# Particle–hole matrix elements between single excitations

## Conventions

We use Hartree atomic units: lengths are in Bohr radii and energies in hartree, with $E_h$ = 27.211 eV. The spin orbitals $\phi_p$ are orthonormal and may be complex. Their creation and annihilation operators obey $c_pc_q^\dagger+c_q^\dagger c_p=\delta_{pq}$, while two creators or two annihilators anticommute. The Hamiltonian is

$$H=\sum_{pq}h_{pq}\,c_p^\dagger c_q+\frac14\sum_{pqrs}\langle pq\|rs\rangle\,c_p^\dagger c_q^\dagger c_sc_r. \tag{1}$$

Here $h_{pq}$ is the matrix of the kinetic energy plus the nuclear attraction, and

$$\langle pq|rs\rangle=\iint\frac{\phi_p^*(x_1)\phi_q^*(x_2)\phi_r(x_1)\phi_s(x_2)}{r_{12}}\,dx_1dx_2,\qquad \langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle,$$

where $x$ stands for position and spin. The antisymmetrised integral changes sign when $p$ and $q$ are exchanged, and when $r$ and $s$ are exchanged.

The reference $|\Phi\rangle$ is a single determinant, with energy $E_0=\langle\Phi|H|\Phi\rangle$. The indices $i,j,k,l$ label orbitals occupied in $\Phi$, the indices $a,b$ label empty (virtual) orbitals, and $p,q,r,s$ label either kind. A single excitation is defined, including its phase, by

$$|\Phi_i^a\rangle=c_a^\dagger c_i|\Phi\rangle .$$

## Problem 1. Contractions in the particle–hole picture

*Treat $\Phi$ as the vacuum. Find the contractions of two operators, and show that the single excitations are orthonormal.*

**Solution.** An empty orbital cannot be emptied and an occupied one cannot be filled, so

$$c_a|\Phi\rangle=0,\qquad c_i^\dagger|\Phi\rangle=0 .$$

Thus $c_a$ and $c_i^\dagger$ act as quasiparticle annihilators. Their adjoints are quasiparticle creators: $c_a^\dagger$ creates a particle and $c_i$ creates a hole.

The normal-ordered product $\{AB\cdots\}$ is defined by moving all quasiparticle creators to the left of all quasiparticle annihilators and multiplying by the sign of the permutation. Its expectation value in $\Phi$ vanishes, because either an annihilator acts on the ket or a creator acts on the bra.

The contraction of two operators is $AB-\{AB\}$. It is either zero or an anticommutator, hence a number, and so equals its own expectation value $\langle AB\rangle\equiv\langle\Phi|AB|\Phi\rangle$. The nonzero contractions are

$$\langle c_i^\dagger c_j\rangle=\delta_{ij},\qquad \langle c_ac_b^\dagger\rangle=\delta_{ab}. \tag{2}$$

Wick's theorem states that a product of creation and annihilation operators equals its normal-ordered form plus the normal-ordered forms with every possible set of contractions. For a product of strings that are each normal-ordered already, contractions within one string are omitted. The expectation value in $\Phi$ is therefore the sum of the fully contracted terms. If contracted operators are joined by arcs above the line, each such term carries the sign $(-1)^{n}$, where $n$ is the number of crossings.

By (2), $c_b^\dagger c_j$ and $c_i^\dagger c_a$ have no internal contraction and equal their normal-ordered forms. The overlap has one nonzero full contraction, with nested arcs:

$$\langle\Phi_i^a|\Phi_j^b\rangle=\big\langle\{c_i^\dagger c_a\}\{c_b^\dagger c_j\}\big\rangle=\delta_{ij}\delta_{ab}.$$

## Problem 2. The normal-ordered Hamiltonian

*Write $H$ as a constant plus normal-ordered one-body and two-body operators.*

**Solution.** Let $\gamma_{pq}=\langle c_p^\dagger c_q\rangle$, which is 1 if $p=q$ is occupied and 0 otherwise. Wick's theorem gives $c_p^\dagger c_q=\{c_p^\dagger c_q\}+\gamma_{pq}$ and

$$\begin{aligned}c_p^\dagger c_q^\dagger c_sc_r={}&\{c_p^\dagger c_q^\dagger c_sc_r\}+\gamma_{pr}\{c_q^\dagger c_s\}+\gamma_{qs}\{c_p^\dagger c_r\}\\&-\gamma_{ps}\{c_q^\dagger c_r\}-\gamma_{qr}\{c_p^\dagger c_s\}+\gamma_{pr}\gamma_{qs}-\gamma_{ps}\gamma_{qr}.\end{aligned}$$

Insert this into (1). After the summation indices are renamed and the antisymmetry of the integrals is used, each of the four singly contracted terms gives $\frac14\sum_{pqk}\langle pk\|qk\rangle\{c_p^\dagger c_q\}$. Each of the two doubly contracted terms gives $\frac14\sum_{kl}\langle kl\|kl\rangle$. Collecting terms,

$$H-E_0=F_N+V_N,\qquad E_0=\sum_kh_{kk}+\frac12\sum_{kl}\langle kl\|kl\rangle, \tag{3}$$

with

$$F_N=\sum_{pq}f_{pq}\{c_p^\dagger c_q\},\qquad V_N=\frac14\sum_{pqrs}\langle pq\|rs\rangle\{c_p^\dagger c_q^\dagger c_sc_r\}.$$

The coefficients of $F_N$ form the Fock matrix of the reference,

$$f_{pq}=h_{pq}+\sum_k\langle pk\|qk\rangle. \tag{4}$$

## Problem 3. The one-body part

*Evaluate $\langle\Phi_i^a|F_N|\Phi_j^b\rangle$, and the coupling $\langle\Phi_i^a|H|\Phi\rangle$ to the reference.*

**Solution.** Number the operators from 1 to 6, left to right, in

$$\big\langle\{c_i^\dagger c_a\}\{c_p^\dagger c_q\}\{c_b^\dagger c_j\}\big\rangle .$$

Each contraction must join a daggered operator to an undaggered one in a different string. Two patterns remain.

- The pairs (1,6), (2,3), (4,5) have no crossing and give $+\delta_{ij}\delta_{ap}\delta_{qb}$.
- The pairs (1,4), (2,5), (3,6) have three crossings and give $-\delta_{iq}\delta_{ab}\delta_{pj}$.

Multiplying by $f_{pq}$ and summing,

$$\langle\Phi_i^a|F_N|\Phi_j^b\rangle=f_{ab}\delta_{ij}-f_{ji}\delta_{ab}. \tag{5}$$

The first term moves the particle and leaves the hole in place. The second moves the hole, and it has the opposite sign and the reversed index order, $f_{ji}=f_{ij}^*$.

In $\langle\Phi_i^a|H|\Phi\rangle$ the constant $E_0$ drops out because $\langle\Phi_i^a|\Phi\rangle=0$. The operator $V_N$ drops out because its four operators cannot all be contracted with the two of the bra. The remaining expectation value is $\langle\{c_i^\dagger c_a\}\{c_p^\dagger c_q\}\rangle=\delta_{iq}\delta_{ap}$, so

$$\langle\Phi_i^a|H|\Phi\rangle=f_{ai}. \tag{6}$$

## Problem 4. The two-body part and the full matrix element

*Evaluate $\langle\Phi_i^a|V_N|\Phi_j^b\rangle$ and assemble the matrix of $H-E_0$ between single excitations.*

**Solution.** Number the operators from 1 to 8 in

$$\big\langle\{c_i^\dagger c_a\}\{c_p^\dagger c_q^\dagger c_sc_r\}\{c_b^\dagger c_j\}\big\rangle .$$

The four middle operators cannot be contracted among themselves, so each is joined to one of the four outer ones. The operator $c_a$ takes $c_p^\dagger$ or $c_q^\dagger$, and $c_j$ takes the other. The operator $c_i^\dagger$ takes $c_s$ or $c_r$, and $c_b^\dagger$ takes the other. This gives four patterns.

| Pairs | Crossings | Signed integral |
|---|---|---|
| (1,6), (2,3), (4,8), (5,7) | 2 | $+\langle aj\Vert ib\rangle$ |
| (1,5), (2,3), (4,8), (6,7) | 1 | $-\langle aj\Vert bi\rangle$ |
| (1,6), (2,4), (3,8), (5,7) | 3 | $-\langle ja\Vert ib\rangle$ |
| (1,5), (2,4), (3,8), (6,7) | 2 | $+\langle ja\Vert bi\rangle$ |

By antisymmetry all four entries equal $\langle aj\|ib\rangle$, which cancels the factor $1/4$ in $V_N$. Adding (5),

$$\boxed{\langle\Phi_i^a|H-E_0|\Phi_j^b\rangle=f_{ab}\delta_{ij}-f_{ji}\delta_{ab}+\langle aj\|ib\rangle} \tag{7}$$

The premises are the Hamiltonian (1), orthonormal orbitals and a single-determinant reference. The orbitals need not satisfy the Hartree–Fock equations.

For canonical Hartree–Fock orbitals, defined by $f_{pq}=\varepsilon_p\delta_{pq}$, the first two terms reduce to $(\varepsilon_a-\varepsilon_i)\delta_{ij}\delta_{ab}$. The coupling (6) then vanishes, which is Brillouin's theorem.

## Problem 5. Singlets and triplets of a closed shell

*Let $h$ be independent of spin, let both spins share the same spatial orbitals, and let each occupied spatial orbital be doubly occupied. Separate (7) into singlet and triplet blocks.*

**Solution.** From here on, orbital indices label spatial orbitals $\varphi_p$, and $\sigma,\tau$ label the spins $\uparrow,\downarrow$. Spatial integrals are written in charge-density notation,

$$(pq|rs)=\iint\frac{\varphi_p^*(\mathbf r_1)\varphi_q(\mathbf r_1)\,\varphi_r^*(\mathbf r_2)\varphi_s(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2 .$$

In (4) the direct term receives a contribution from both spins of each occupied orbital, and the exchange term from the one matching spin. The Fock matrix is therefore diagonal in spin and the same for both spins:

$$f_{pq}=h_{pq}+\sum_k\big[2(pq|kk)-(pk|kq)\big]. \tag{8}$$

Each spatial pair $i\to a$ gives four states $|ia;\sigma\tau\rangle=c_{a\sigma}^\dagger c_{i\tau}|\Phi\rangle$. Between the bra $\langle ia;\sigma\tau|$ and the ket $|jb;\sigma'\tau'\rangle$, the interaction term of (7) is

$$\langle a\sigma,j\tau'\|i\tau,b\sigma'\rangle=(ai|jb)\,\delta_{\sigma\tau}\delta_{\sigma'\tau'}-(ab|ji)\,\delta_{\sigma\sigma'}\delta_{\tau\tau'}.$$

In the spin basis $(\uparrow\uparrow,\uparrow\downarrow,\downarrow\uparrow,\downarrow\downarrow)$ this is the matrix

$$(ai|jb)\,ww^T-(ab|ji)\,\mathbf 1,\qquad w=(1,0,0,1)^T .$$

The Fock terms are proportional to the unit matrix in this basis. The matrix $ww^T$ has eigenvalue 2 on $w$ and eigenvalue 0 on the three vectors orthogonal to $w$. The normalised eigenstates are

$$|S_i^a\rangle=\frac{|ia;\uparrow\uparrow\rangle+|ia;\downarrow\downarrow\rangle}{\sqrt2}$$

and

$$|ia;\uparrow\downarrow\rangle,\qquad |T_i^a\rangle=\frac{|ia;\uparrow\uparrow\rangle-|ia;\downarrow\downarrow\rangle}{\sqrt2},\qquad |ia;\downarrow\uparrow\rangle .$$

To identify their total spin, use the raising operator $S_+=\sum_pc_{p\uparrow}^\dagger c_{p\downarrow}$, which annihilates the closed shell. Its commutators are

$$[S_+,c_{a\uparrow}^\dagger c_{i\uparrow}]=-c_{a\uparrow}^\dagger c_{i\downarrow},\qquad [S_+,c_{a\downarrow}^\dagger c_{i\downarrow}]=+c_{a\uparrow}^\dagger c_{i\downarrow}.$$

Hence $S_+|S_i^a\rangle=0$. This state has spin projection $M=0$, so it is a singlet. The four states span a space that is closed under spin rotations, so the other three, with $M=1,0,-1$, form a triplet. The two blocks are

$$\langle S_i^a|H-E_0|S_j^b\rangle=f_{ab}\delta_{ij}-f_{ji}\delta_{ab}+2(ai|jb)-(ab|ji), \tag{9}$$

$$\langle T_i^a|H-E_0|T_j^b\rangle=f_{ab}\delta_{ij}-f_{ji}\delta_{ab}-(ab|ji). \tag{10}$$

Equation (10) holds for each of the three triplet components, and there are no elements between singlets and triplets. By (6), the singlet couples to the reference with strength $\sqrt2f_{ai}$, while the triplet coupling is zero.

## Problem 6. The gap of a single configuration

*Keep one pair $i\to a$, with the same orbitals for both spin states. Find the singlet–triplet gap and its sign. Then check the result for two electrons.*

**Solution.** Define the Coulomb integral $J_{ia}=(aa|ii)$ and the exchange integral $K_{ia}=(ai|ia)$. The diagonal elements of (9) and (10) are the excitation energies

$$\omega_S=f_{aa}-f_{ii}-J_{ia}+2K_{ia},\qquad \omega_T=f_{aa}-f_{ii}-J_{ia}. \tag{11}$$

Both contain the particle–hole attraction $-J_{ia}$, and their difference is

$$\boxed{\omega_S-\omega_T=2K_{ia}} \tag{12}$$

Let $\tilde n(\mathbf k)$ be the Fourier transform of the overlap density $n=\varphi_i^*\varphi_a$. The transform of $1/r_{12}$ is $4\pi/k^2$, so

$$K_{ia}=\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\,|\tilde n(\mathbf k)|^2 .$$

This is positive unless the overlap density vanishes everywhere. With a nonzero overlap density, the triplet of the configuration lies below its singlet.

For two electrons there is one occupied spatial orbital, and (3) and (8) become

$$E_0=2h_{ii}+J_{ii},\qquad f_{ii}=h_{ii}+J_{ii},\qquad f_{aa}=h_{aa}+2J_{ia}-K_{ia}. \tag{13}$$

Substitution into (11) gives the total energies

$$E_0+\omega_{S,T}=h_{ii}+h_{aa}+J_{ia}\pm K_{ia}, \tag{14}$$

with the upper sign for the singlet. These are the expectation values of $H$ in the spatial functions $[\varphi_i(\mathbf r_1)\varphi_a(\mathbf r_2)\pm\varphi_a(\mathbf r_1)\varphi_i(\mathbf r_2)]/\sqrt2$. The element $f_{aa}$ counts repulsion from two electrons in orbital $i$, and the term $-J_{ia}$ removes the repulsion from the electron that has left.

## Problem 7. Integrals for a 1s2s configuration

*Take two nonrelativistic electrons and a fixed point nucleus of charge $Z$, so that $h=-\frac12\nabla^2-Z/r$. Label the 1s orbital $i=1$ and the 2s orbital $a=2$. As a model, assume the forms $\varphi=R(r)/\sqrt{4\pi}$ with*

$$R_1=2\zeta^{3/2}e^{-\zeta r},\qquad R_2=N\Big(1-\frac{\kappa r}{3}\Big)e^{-\eta r},\qquad \kappa=\zeta+\eta,$$

*where $\zeta$ and $\eta$ are positive. Show that the orbitals are orthogonal and find the integrals in (13).*

**Solution.** The integrals over the whole radial axis follow from $\int_0^\infty r^ne^{-\beta r}dr=n!/\beta^{n+1}$. Normalisation gives

$$N^2=\frac{12\eta^5}{D},\qquad D=\zeta^2-\zeta\eta+\eta^2 .$$

The radial overlap density is $\rho=R_1R_2=A(1-\kappa r/3)e^{-\kappa r}$, with $A=2\zeta^{3/2}N$. Its integral over a sphere of radius $r$ is

$$Q(r)=\int_0^rt^2\rho(t)\,dt=\frac A3r^3e^{-\kappa r}.$$

Since $Q\to0$ as $r\to\infty$, the orbitals are orthogonal for every $\zeta$ and $\eta$.

The kinetic energy of an s orbital is $\frac12\int r^2(dR/dr)^2dr$. With $U=\int rR_2^2\,dr$, the one-electron integrals are

$$h_{11}=\frac{\zeta^2}{2}-Z\zeta,\qquad h_{22}=\frac{\eta^2}{6}+\frac{\eta^4}{D}-ZU,\qquad U=\frac{\eta(\zeta^2-2\zeta\eta+3\eta^2)}{2D}. \tag{15}$$

For spherical densities, $1/r_{12}$ may be replaced by its angular average $1/\max(r_1,r_2)$. The repulsive potential of one 1s electron is then

$$v(r)=\frac1r\int_0^rt^2R_1^2\,dt+\int_r^\infty tR_1^2\,dt=\frac1r-\Big(\zeta+\frac1r\Big)e^{-2\zeta r}.$$

Averaging $v$ over $R_1^2$ gives $J_{11}$. Averaging it over $R_2^2$ gives $J_{12}=U-N^2[1/(8\kappa^2)+\zeta/(12\kappa^3)]$. The results are

$$J_{11}=\frac{5\zeta}{8},\qquad J_{12}=U-\frac{\eta^5(5\zeta+3\eta)}{2D\kappa^3}. \tag{16}$$

In the exchange integral the regions $r_1>r_2$ and $r_2>r_1$ contribute equally. Using $dQ/dr=r^2\rho$ and integrating by parts,

$$K_{12}=2\int_0^\infty r\rho\,Q\,dr=\int_0^\infty\frac{Q^2}{r^2}\,dr=\frac{A^2}{12\kappa^5}=\frac{4\zeta^3\eta^5}{D\kappa^5}. \tag{17}$$

## Problem 8. The 1s2s singlet and triplet of Li⁺

*Set $Z$ = 3. Complete the model by choosing $\zeta$ to minimise $E_0$, and then $\eta$ to minimise the arithmetic mean of the singlet and triplet energies. (a) Find the two excitation energies and the gap. (b) Compare with the choice $\eta=\zeta/2$. (c) Find the coupling of the singlet to the reference.*

**Solution.** (a) Equations (13), (15) and (16) give

$$E_0=\zeta^2-2Z\zeta+\frac{5\zeta}{8}.$$

The minimum lies at $\zeta=Z-5/16$ = 2.6875, where $E_0=-\zeta^2$ = -7.2227 hartree.

By (14), the mean of the two excited energies is $h_{11}+h_{22}+J_{12}$. Numerical minimisation over $1/2\le\eta\le2$ at this $\zeta$ gives $\eta$ = 1.1533. The integrals and Fock elements then take the following values.

| Quantity | Value in hartree |
|---|---|
| $h_{11}$ | -4.4512 |
| $h_{22}$ | -1.0445 |
| $J_{11}$ | 1.6797 |
| $J_{12}$ | 0.4744 |
| $K_{12}$ | 0.0348 |
| $f_{11}$ | -2.7715 |
| $f_{22}$ | -0.1304 |

The Fock difference $f_{22}-f_{11}$ is 71.87 eV. The particle–hole attraction lowers it by 12.91 eV for both spin states, and the exchange term raises the singlet by $2K_{12}$. Equation (11) gives the excitation energies, and adding $E_0$ gives the total energies.

| State | Excitation energy in eV | Total energy in hartree |
|---|---|---|
| 1s2s $^3S$ | 58.96 | -5.0560 |
| 1s2s $^1S$ | 60.85 | -4.9865 |

The gap is $2K_{12}$ = 1.89 eV.

(b) For $\eta=\zeta/2$, the function $R_2$ is the hydrogenic 2s orbital for the same effective charge $\zeta$ as the 1s orbital. Equations (16) and (17) reduce to

$$J_{12}=\frac{17\zeta}{81},\qquad K_{12}=\frac{16\zeta}{729}.$$

The gap is then larger, 3.21 eV, and the mean energy lies 0.58 eV above its minimum in (a). The relation (12) holds for both choices, while the value of $K_{12}$ depends on the 2s orbital.

The triplet stays below the singlet over the whole plotted range, and the gap $2K_{12}$ widens as $\eta$ grows and the 2s orbital contracts. The curves are the excitation energies (11) and their mean as functions of $\eta$, at fixed $Z$ = 3 and $\zeta$ = 2.6875. The mean is stationary at choice (a), $\eta$ = 1.1533, but the gap is not: moving to choice (b), $\eta$ = 1.3438, raises the mean by only 0.58 eV and the gap by 1.32 eV.

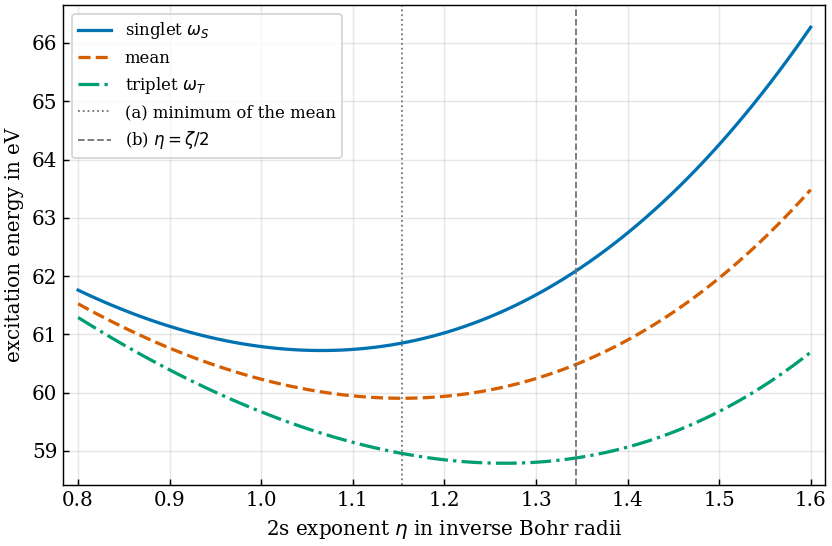

(c) Equation (8) gives $f_{21}=h_{21}+(21|11)$. The 1s orbital satisfies $h\varphi_1=[-\zeta^2/2+(\zeta-Z)/r]\varphi_1$, and the constant term drops out by orthogonality. Therefore

$$f_{21}=\int_0^\infty r^2\rho\Big[\frac{\zeta-Z}{r}+v(r)\Big]dr=\frac{A}{3\kappa^2}\Big[\zeta-Z+\frac{16\zeta^3(3\zeta+2\eta)}{(3\zeta+\eta)^4}\Big].$$

With the exponents of (a) and $N>0$, the singlet couples to the 1s² reference with $\sqrt2f_{21}$ = 2.17 eV. Since this is nonzero, the model orbitals are not Hartree–Fock orbitals and the singlet configuration is not an eigenstate of $H$. Equation (7) was derived without either condition, so the energies in (a) hold as expectation values of $H$. In this model of Li⁺, with one configuration and the same assumed orbitals for both spin states, the 1s2s triplet lies $2K_{12}$ = 1.89 eV below the 1s2s singlet.